**Inferring the ligand concentration that equalises two deposition potentials**

**Model and conventions**

A model solder bath contains a nobler ion A⁺ in the role of Ag(I), a less noble ion B²⁺ in the role of Sn(II), and a neutral ligand L of the thiourea type. The valences are n_A = 1 and n_B = 2. The deposition potential of a metal means here the equilibrium potential of the pure metal in contact with its ion. Potentials refer to the standard hydrogen electrode, and half-reactions are written as reductions.

Every concentration symbol denotes a concentration divided by 1 mol/L and is therefore a pure number. Activity coefficients are set to one. The ligand binds A in a single complex AL_p, with p an integer from 1 to 4, and does not bind B. The stability constant is

β = [AL_p]/([A][L]^p).

Let c_A be the total concentration of A. Its balance is c_A = [A] + [AL_p] = [A](1 + β[L]^p), so the Nernst equation gives

E_A = E°_A + (RT/n_A F) ln[c_A/(1 + β[L]^p)].

Setting E_A equal to the potential E_B of the less noble metal gives

1 + β[L]^p = K, with K = c_A exp[n_A F(E°_A − E_B)/(RT)].

If β[L]^p is much larger than one, A is held almost wholly as the complex, and the condition becomes

β[L]^p = c_A exp[n_A F(E°_A − E_B)/(RT)].  (1)

Its solution is denoted L*. The relation that keeps the 1 has the solution L*(1 − 1/K)^(1/p), so to first order in 1/K the simplification changes the ligand concentration by the relative amount 1/(pK).

Equation (1) contains the free ligand. With A almost wholly complexed, each A ion binds p ligands, and the total ligand concentration is

L_T = [L] + p c_A.  (2)

**Problem**

The following readings were made for this exercise and rounded to whole millivolts. Electrodes of pure A stand in solutions at 298.15 K that contain A at c_A = 0.001, ligand at the total concentration L_T, and no B.

Reading 1: L_T = 0.02, E_A = 133 mV
Reading 2: L_T = 0.04, E_A = 72 mV
Reading 3: L_T = 0.08, E_A = 15 mV
Reading 4: L_T = 0.16, E_A = -38 mV
Reading 5: L_T = 0.32, E_A = -93 mV

An electrode of pure B, in a solution with the bath's concentration of B and no A, reads E_B = -161 mV. Each reading of E_A has an independent standard error σ_E = 1 mV, and that of E_B has an independent standard error σ_B = 1 mV. Both include rounding. The concentration c_A, common to all five solutions and to the planned bath, has a relative standard error r_c = 0.02. The values of L_T are taken as free of error. The standard potential of A is an assumed model parameter, E°_A = 0.80 V, with an assumed standard error σ_0 = 10 mV.

Find p, β and the total ligand concentration that makes E_A equal to E_B in the planned bath. Derive how the errors in the data enter each result.

**Step 1: a straight line whose abscissa depends on p**

Define the dimensionless potentials y_i = n_A F E_i/(RT), y_B = n_A F E_B/(RT) and y° = n_A F E°_A/(RT). For almost complete complexation the Nernst equation becomes

y_i = y° + ln c_A − ln β − p x_i, with x_i = ln(L_T,i − p c_A).  (3)

The integer p appears twice: as the negative slope, and inside the free ligand concentration. A trial value p_t is therefore put into x_i, and a straight line is fitted. Bars denote means over the N = 5 readings. Minimising the sum of squared residuals with respect to intercept and slope gives the estimate

p̂ = −Σ(x_i − x̄)y_i / S, with S = Σ(x_i − x̄)².  (4)

The trial is self-consistent if p̂ agrees with p_t within its error. A second measure fixes the slope at −p_t and leaves the intercept free:

Q = Σ[y_i − ȳ + p_t(x_i − x̄)]²/s², with s = n_A F σ_E/(RT).

For the correct p the bracket equals ε_i − ε̄, where ε_i is the error of y_i. Independent errors of variance s² give Σ(ε_i − ε̄)² the expectation (N − 1)s². The expected value of Q is thus N − 1 = 4.

The four trials give:

p_t = 1: p̂ = 3.104, Q = 1.45 × 10⁴
p_t = 2: p̂ = 3.052, Q = 3760
p_t = 3: p̂ = 2.998, Q = 2.40
p_t = 4: p̂ = 2.943, Q = 4080

The trial p_t = 3 reproduces itself, and its Q lies below the expected value. The other three values of Q exceed the expected value by more than a factor of 100. The inferred integer is p = 3.

The ligand bound in the complex matters for this inference. Replacing the free ligand by the total ligand amounts to p_t = 0 in the abscissa and gives p̂ = 3.156. That value lies more than five of its own standard errors above 3. The binding removes the largest fraction of ligand from the most dilute solution, which stretches the logarithmic abscissa. Omission of this stretch makes the slope too steep.

**Step 2: the error of the fitted slope**

Equation (4) is linear in the potentials. The coefficient of y_i is −(x_i − x̄)/S, so independent errors of variance s² give

var(p̂) = s² Σ(x_i − x̄)²/S² = s²/S.

At p_t = 3 the standard error from the potentials is 0.017.

An error in c_A acts through the abscissa. Differentiation of x_i gives

∂x_i/∂ln c_A = −w_i, with w_i = p c_A/L_i and L_i = L_T,i − p c_A.

For potentials on the line, y_i − ȳ = −p(x_i − x̄). The numerator of (4) then changes by −pΣ(x_i − x̄)w_i. The denominator S changes by −2Σ(x_i − x̄)w_i, which contributes +2pΣ(x_i − x̄)w_i/S to the estimate. Together,

∂p̂/∂ln c_A = p Σ(x_i − x̄)w_i / S.

This derivative is −0.164. Multiplied by r_c, it contributes a standard error of magnitude 0.0033. Adding the two independent contributions in quadrature gives 0.017. The distance from the fitted slope to the neighbouring integers 2 and 4 is more than 20 times this error.

**Step 3: the stability constant**

With p fixed at 3, every reading gives an estimate of ln β from (3). All estimates have the same variance from the potential readings, and their least-squares combination is the mean:

ln β = y° + ln c_A − ȳ − p x̄.  (5)

The result is ln β = 31.30, or log₁₀ β = 13.59. The premise of almost complete complexation can now be checked where it is weakest, at the smallest ligand concentration. The free fraction of A there is 1/(1 + βL_1^p) = 5.2 × 10⁻⁹, which is below one part in a million.

Three independent errors enter (5). The mean potential contributes variance s²/N. The assumed standard potential contributes (n_A F σ_0/RT)². The concentration c_A enters directly and through x̄. With m the mean of 1/L_i,

∂x̄/∂ln c_A = −p c_A m,
∂ln β/∂ln c_A = 1 + p² c_A m.

Hence

var(ln β) = s²/N + (n_A F σ_0/RT)² + (1 + p² c_A m)² r_c².  (6)

The three standard errors in ln β are, in this order, 0.017, 0.39 and 0.024. The combined standard error of log₁₀ β is 0.17. The assumed standard potential supplies the largest part.

**Step 4: the ligand concentration at equal potentials**

The logarithm of (1) is

p ln L* = ln c_A + y° − y_B − ln β.

Substituting (5) gives

ln L* = x̄ + (ȳ − y_B)/p.  (7)

The standard potential has cancelled. So has the direct dependence on c_A, because the readings and the planned bath share the same concentration of A. An error in E°_A changes the inferred β, but the factor exp[n_A F E°_A/(RT)] in (1) changes by the same ratio. An offset common to all readings of E_A and E_B cancels as well, since (7) contains their difference.

At which free ligand concentration does the line through the readings of E_A reach E_B? The plot shows E_A against [L] on a logarithmic axis, with the slope fixed by p = 3, at c_A = 0.001 and 298.15 K. The line follows the five readings and meets the level E_B at L*, beyond the most concentrated of the solutions.

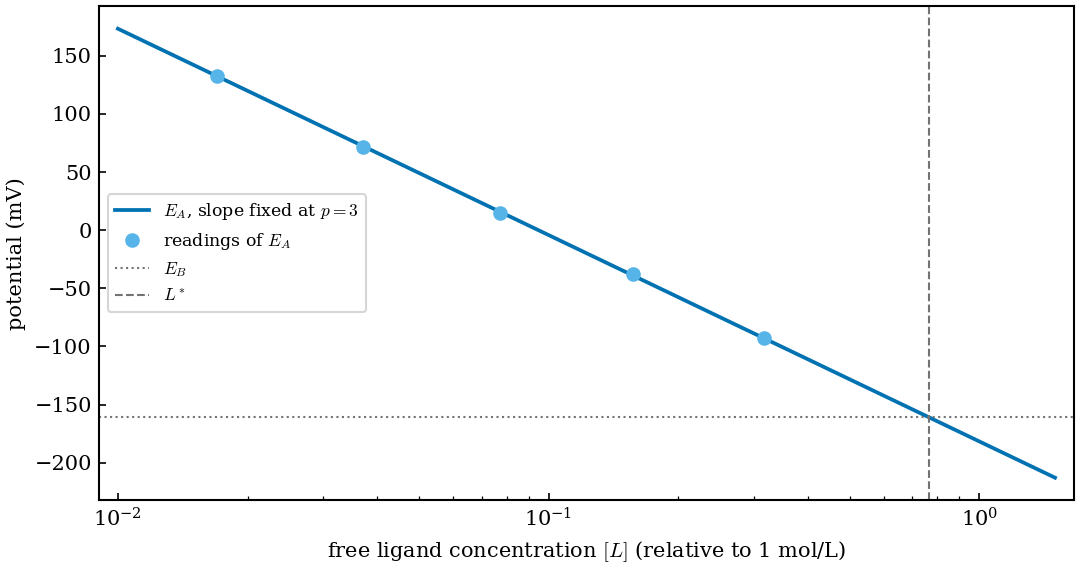

The data give L* = 0.765, which is a free ligand concentration of 0.765 mol/L. Equation (2) adds the ligand bound to A:

L_T* = L* + p c_A = 0.768.

The planned bath therefore needs a total ligand concentration of 0.768 mol/L. This lies above the highest concentration in the data, so the result is an extrapolation along the line whose integer slope was inferred in Step 1. At this point K = 1.75 × 10¹³, and the relative change 1/(pK) due to dropping the 1 is 1.9 × 10⁻¹⁴.

**Step 5: errors of the required ligand concentration**

In (7), ȳ and y_B have independent errors, while c_A acts through x̄. With s_B = n_A F σ_B/(RT),

var(ln L*) = (s²/N + s_B²)/p² + (p c_A m)² r_c².  (8)

The potentials contribute a relative standard error of 0.014, and c_A contributes 0.0013. In quadrature they give 0.014, so the standard error of L* is 0.011.

For the total ligand the error in c_A enters twice, with opposite signs:

∂L_T*/∂ln c_A = p c_A(1 − L* m).

The first term comes from the ligand to be bound in the planned bath. The second comes from the ligand bound in the solutions of the readings. Thus

var(L_T*) = L*²(s²/N + s_B²)/p² + [p c_A(1 − L* m)]² r_c².  (9)

The final result is L_T* = 0.768 ± 0.011, in mol/L, with one standard error stated.

The error can also be expressed as a potential mismatch. Let the estimate of ln L* be too high by δ. A bath with this free ligand concentration has

E_A − E_B = −(pRT/n_A F)δ.

The standard error of the mismatch is therefore 1.1 mV. If r_c were zero, (8) would give √(σ_E²/N + σ_B²) for it, which does not contain p. In that case the relative standard error of L* is inversely proportional to p, while the potential error is the same for every p.

Equation (8) also shows which measurement to repeat. Here σ_B = σ_E, so the single reading of B supplies five sixths of the variance due to the potentials. Replacing it by the mean of five independent readings lowers the sum s²/N + s_B² from 6s²/5 to 2s²/5. The standard error due to the potentials then falls by the factor 1/√3.

**Step 6: the value of knowing that p is an integer**

Suppose that the fitted slope p̂ is used for the extrapolation in place of the integer 3, with the same abscissae x_i. The crossing lies at

x* = x̄ + (ȳ − y_B)/p̂.

Its first-order change due to errors in the potentials is

δx* = (δȳ − δy_B)/p̂ − (x* − x̄)δp̂/p̂.

The errors of ȳ and p̂ are uncorrelated, because their covariance is proportional to Σ(x_i − x̄) = 0. With var(p̂) = s²/S this gives

var(x*) = [s²/N + s_B² + s²(x* − x̄)²/S]/p̂².  (10)

The last term is the price of extrapolating with an uncertain slope, and it grows with the square of the distance from the mean abscissa. The fitted slope gives a free ligand concentration of 0.766 with a relative standard error of 0.019 due to the potentials. The corresponding error for the fixed integer is 0.014. The integer constraint removes the extrapolation term.

With p fixed, the position of a reading on the abscissa has no effect on the contribution of its potential error to (8). It still affects the contribution of c_A, since m is the mean of 1/L_i. Readings at higher ligand concentration reduce m and with it this contribution.

**Step 7: transfer to another composition**

Let the concentration of A change by a factor g_A and that of B by a factor g_B, at fixed temperature. The Nernst equation for B raises E_B by (RT/n_B F) ln g_B. Equation (1) then multiplies L* by

g_A^(1/p) · g_B^(−n_A/(p n_B)).  (11)

If the concentration of A is doubled and that of B is halved, this factor is 2^(1/3) · 2^(1/6) = √2. The free ligand concentration becomes 1.08 mol/L. The total is L* √2 + 2p c_A, or 1.09 mol/L. If g_A and g_B are free of error, the relative standard error of the free ligand concentration remains that of (8), because (11) adds a known constant to ln L*.